Dear Marta,

You ask whether the static image force may be used for electrons that tunnel through a vacuum gap between two aluminium faces, or whether the surface plasmons that build up the image are too slow for it. To answer, one needs a clock for the barrier. An oscillating barrier supplies one, so I have put your question as a problem that starts with a modulated barrier and ends with the plasmon.

THE PROBLEM

Two flat Al(100) faces bound a vacuum gap of width d = 1.0 nm at zero bias. An electron at the Fermi level moves along the normal to the faces. The barrier is rectangular, and its height above the electron energy is the work function, Φ = 4.31 eV (compiled value, Tran 2019). Image energies are left out of Φ and enter in step 6 as a small addition.

Inside the gap the potential is modulated by V₁ cos ωt, with V₁ = 10 meV and ħω = 200 meV. The metal is not modulated. The electrodes are modelled as free-electron metals with the free electron mass m and an assumed density n = 2 × 10²³ cm⁻³.

(a) Find the traversal time τ and the quantum ħ/τ that separates slow from fast modulation.
(b) Find the transmission into the two sidebands E ± ħω, and their asymmetry.
(c) Find the surface plasmon frequency ωs of the model metal and compare it with 1/τ.
(d) Find how much of the static image lowering the electron receives, averaged over the gap, for d from 0.7 to 2.0 nm.

Conventions: a state of energy E varies in time as exp(−iEt/ħ). T is the transmission probability without modulation. T₊ and T₋ are the transmitted currents at E + ħω and E − ħω, each divided by the incident current.

THE SOLUTION

Step 1. The equation for the sidebands

Let the static barrier be V₀(x) for 0 < x < d, and define κ(x) = √(2m(V₀ − E))/ħ. In an opaque barrier, where ∫κ dx ≫ 1, I keep the decaying static wave χ(x), with χ′ = −κχ. With the modulation on, write

ψ(x,t) = χ(x) exp(−iEt/ħ) [1 + σ(x,t)].

Insert this into the Schrödinger equation and keep first order in V₁:

iħ ∂σ/∂t = (ħ²κ/m) ∂σ/∂x − (ħ²/2m) ∂²σ/∂x² + V₁ cos ωt.

I drop the second derivative, on the premise that ħω ≪ V₀ − E. Now replace x by the variable

s(x) = ∫₀ˣ m dx′/(ħκ(x′)),

which has the dimension of time. Since (ħκ/m) ∂/∂x = ∂/∂s, the equation becomes

∂σ/∂s = i ∂σ/∂t − (V₁/ħ) cos ωt.

Step 2. The sideband amplitudes

Put σ = a₊ exp(−iωt) + a₋ exp(+iωt). The first term belongs to energy E + ħω, the second to E − ħω. Separating the two gives

da₊/ds = +ω a₊ − V₁/(2ħ),
da₋/ds = −ω a₋ − V₁/(2ħ).

The electron arrives with the single energy E, so I set a₊ = a₋ = 0 at s = 0. This neglects sidebands made by reflection at the entrance face; step 4 puts them back. The solutions are

a₊ = −(V₁/2ħω) (exp(ωs) − 1),
a₋ = +(V₁/2ħω) (exp(−ωs) − 1).

At the far face s has reached the value

τ = ∫ m dx/(ħκ), taken over the whole barrier.

If ħω is also small against E, measured from the band bottom, the exit face passes all three energies with the same factor and the same velocity. Then

T₊ = T (V₁/2ħω)² (exp(ωτ) − 1)²,
T₋ = T (V₁/2ħω)² (exp(−ωτ) − 1)².

Because (exp(±ωτ) − 1)² = 4 exp(±ωτ) sinh²(ωτ/2), the common factors cancel in the asymmetry:

(T₊ − T₋)/(T₊ + T₋) = tanh ωτ.

This is the Büttiker–Landauer result. The strength V₁ has dropped out, so the asymmetry reads τ directly.

The two regimes follow from the amplitudes. For ωτ ≪ 1 both tend to −V₁τ/(2ħ), so σ = −(V₁τ/ħ) cos ωt. The transmitted amplitude follows the momentary barrier height, and the sidebands are equal. For ωτ ≫ 1 the upper sideband grows as exp(2ωτ), while T₋ tends to T(V₁/2ħω)². An electron that absorbs a quantum early finishes the passage under a lower effective barrier.

The same τ is contained in the static transmission. With T ∝ exp(−2∫κ dx) and ∂κ/∂V₀ = m/(ħ²κ), a uniform shift of the barrier gives

τ = −(ħ/2) ∂ ln T/∂V₀,

as long as T is represented by its exponential factor.

Step 3. Numbers for your gap: parts (a) and (b)

For the rectangular barrier V₀ − E = Φ, and

κ = √(2mΦ)/ħ = 10.6 nm⁻¹,
ħκ/m = 1.23 nm/fs,
τ = d/(ħκ/m) = 1.0 nm / (1.23 nm/fs) = 0.812 fs,
ħ/τ = 0.810 eV.

The barrier is opaque, since κd = 10.6. Your modulation quantum gives ωτ = 0.247, which lies on the slow side of the crossover, and V₁/(2ħω) = 0.0250. Hence

T₊/T = 4.90 × 10⁻⁵,
T₋/T = 2.99 × 10⁻⁵,
asymmetry = tanh ωτ = 0.242.

For absolute values we need T. The free-electron metal has the Fermi wave number k = (3π²n)^(1/3) = 18.1 nm⁻¹, so the energy above the band bottom is E = ħ²k²/(2m) = 12.5 eV. For an opaque rectangular barrier,

T = 16k²κ²/(k² + κ²)² · exp(−2κd) = 1.76 × 10⁻⁹,

and therefore T₊ = 8.64 × 10⁻¹⁴ and T₋ = 5.27 × 10⁻¹⁴.

With V₁ and d unchanged, other quanta give:

ħω (meV) | ωτ | T₊/T | T₋/T | asymmetry
20 | 0.0247 | 3.90 × 10⁻⁵ | 3.71 × 10⁻⁵ | 0.0247
200 | 0.247 | 4.90 × 10⁻⁵ | 2.99 × 10⁻⁵ | 0.242
800 | 0.987 | 1.11 × 10⁻⁴ | 1.54 × 10⁻⁵ | 0.756

The last row puts the premise ħω ≪ Φ to its hardest use. The decay constant at E + ħω is κ₊ = √(2m(Φ − ħω))/ħ, and its expansion gives (κ − κ₊)d = ωτ (1 + ħω/(4Φ) + …). The first correction to the exponent in that row is thus ωτ · ħω/(4Φ) = 0.0458.

Step 4. Putting the face reflections back

Steps 1 and 2 simplified what happens at the two faces. For a rectangular barrier this can be repaired at first order in V₁. Let f(x) be the complete static wave, with unit incident amplitude. Inside the gap,

f(x) exp(−iEt/ħ) exp(−i(V₁/ħω) sin ωt)

solves the time-dependent equation. Its part at E + ħω is (V₁/2ħω) f(x). To this we may add free solutions at the same energy, so the upper sideband is

left metal: r₊ exp(−ik₊x),
gap: (V₁/2ħω) f(x) + b exp(−κ₊x) + c exp(κ₊x),
right metal: t₊ exp(ik₊x),

with k₊ = √(2m(E + ħω))/ħ. Continuity of value and slope at both faces gives four linear equations for r₊, b, c and t₊, and T₊ = (k₊/k)|t₊|². The lower sideband follows on replacing ħω by −ħω throughout. Solved numerically for your gap at ħω = 200 meV, the equations give

T₊/T = 4.52 × 10⁻⁵, T₋/T = 2.73 × 10⁻⁵, asymmetry = 0.246.

Both sidebands come out below the values of step 3. The static slope shows the same tendency. If the prefactor of T is kept, −(ħ/2) ∂ ln T/∂V₀ becomes

τ − (ħ/2)[1/Φ − 2/(E + Φ)] = 0.775 fs,

which is shorter than τ. The asymmetry changes by a smaller fraction than either sideband, because part of the face correction is common to both and cancels in the ratio. 

Step 5. The surface plasmon: part (c)

A free electron in a field 𝓔 exp(−iωt) is displaced by e𝓔/(mω²), where −e is its charge. The polarisation of n such electrons per volume gives the relative permittivity

ε(ω) = 1 − ωp²/ω², with ωp² = ne²/(ε₀m).

Consider one flat face between this metal and vacuum, without retardation. A surface wave has a potential that decays as exp(−q|z|) on both sides. Continuity of the normal displacement field then requires ε = −1, so

ωs = ωp/√2.

For the assumed density,

ħωp = 16.6 eV,
ħωs = 11.7 eV,
ωs τ = (11.7 eV)(0.812 fs)/ħ = 14.5.

The model's plasmon completes more than one radian of its oscillation within τ, which points towards a static image. But the sideband formula cannot be evaluated at this frequency: ħωs exceeds Φ, against the premise of step 1. The image needs its own short calculation, with the full plasmon quantum kept.

Step 6. How the image builds up: part (d)

As a model, let the electron in the gap couple to one plasmon oscillator of frequency ωs, with a coupling energy g that does not depend on x. Each face is taken to keep the frequency of a single face. The oscillator part of the Hamiltonian is

ħωs a†a + g(a + a†).

For an electron held at rest, completing the square lowers the ground-state energy by g²/(ħωs). This shift plays the part of the static image energy.

For the tunnelling electron, let χ₀(x) be the wave with no plasmon present and χ₁(x) the wave with one. To first order in g,

−(ħ²/2m) χ₁″ + (Φ + ħωs) χ₁ = −g χ₀, with χ₀ = exp(−κx).

I take the electron to enter without a plasmon, χ₁(0) = 0, and drop the growing solution that starts from the exit face. Then

χ₁ = −(g/ħωs) [exp(−κx) − exp(−κ₁x)], κ₁ = √(2m(Φ + ħωs))/ħ.

In the equation for χ₀ the coupling adds the term gχ₁, which acts as a potential

U(x) = gχ₁/χ₀ = −(g²/ħωs) [1 − exp(−(κ₁ − κ)x)].

So the image starts from zero at the entrance and approaches its static value over the length

ℓ = 1/(κ₁ − κ) = 1/(20.5 nm⁻¹ − 10.6 nm⁻¹) = 0.101 nm.

The number of such lengths in the gap is

K = (κ₁ − κ)d = 2ωsτ/(1 + √(1 + ħωs/Φ)).

For ħωs ≪ Φ this reduces to ωsτ, the clock reading of the modulated barrier. For a finite quantum K is smaller than ωsτ. In your gap K = 9.89, against ωsτ = 14.5.

Averaging U over the gap and dividing by the static value gives the fraction of the image lowering that the electron receives:

F = 1 − (1 − exp(−K))/K.

For d = 1.0 nm this is F = 0.899. The other gaps follow with the same κ, κ₁ and ωs:

d (nm) | τ (fs) | ωsτ | K | F
0.7 | 0.569 | 10.1 | 6.92 | 0.856
1.0 | 0.812 | 14.5 | 9.89 | 0.899
1.5 | 1.22 | 21.7 | 14.8 | 0.933
2.0 | 1.62 | 29.0 | 19.8 | 0.949

THE ANSWERS

(a) τ = 0.812 fs, and the crossover quantum is ħ/τ = 0.810 eV.

(b) At ħω = 200 meV, T₊/T = 4.90 × 10⁻⁵ and T₋/T = 2.99 × 10⁻⁵, with asymmetry 0.242. Matching at both faces gives the asymmetry 0.246.

(c) For the assumed electron density ħωs = 11.7 eV, so ωsτ = 14.5.

(d) In the model with uniform coupling, the mean image lowering at d = 1.0 nm is 89.9 percent of the static one. The missing 10.1 percent is the deficit of the image while it builds up. This deficit falls off as exp(−x/ℓ) behind the entrance face, so the layer 0 < x < ℓ supplies 63 percent of it and the rest of the gap supplies the remainder.

The distance x from the entrance face runs across your 1.0 nm gap, and the curve shows U(x) divided by its static value −g²/(ħωs), with Φ = 4.31 eV and n = 2 × 10²³ cm⁻³ held fixed. At x = ℓ the image has reached 63 percent of its static value, and over most of the gap it lies above its mean F, close to the static limit.

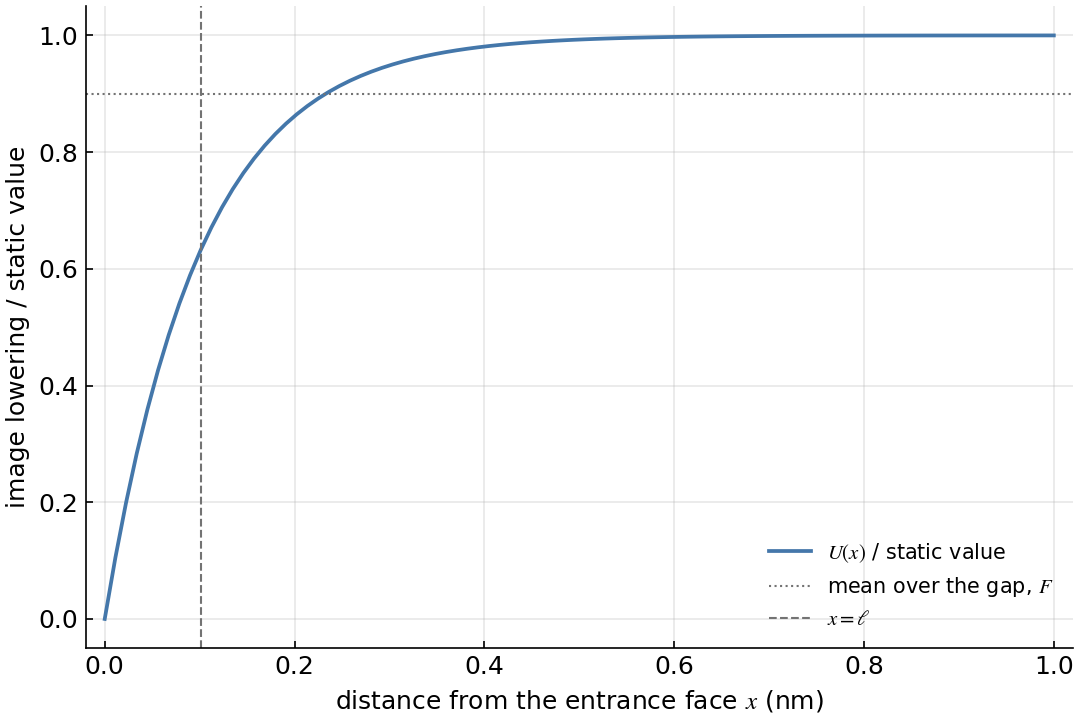

For your 1.0 nm gap you may therefore start from the static image force and treat its delay as a correction of that size, within this model. If you narrow the gap, the correction grows: once K is large, the missing fraction is 1/K = ℓ/d.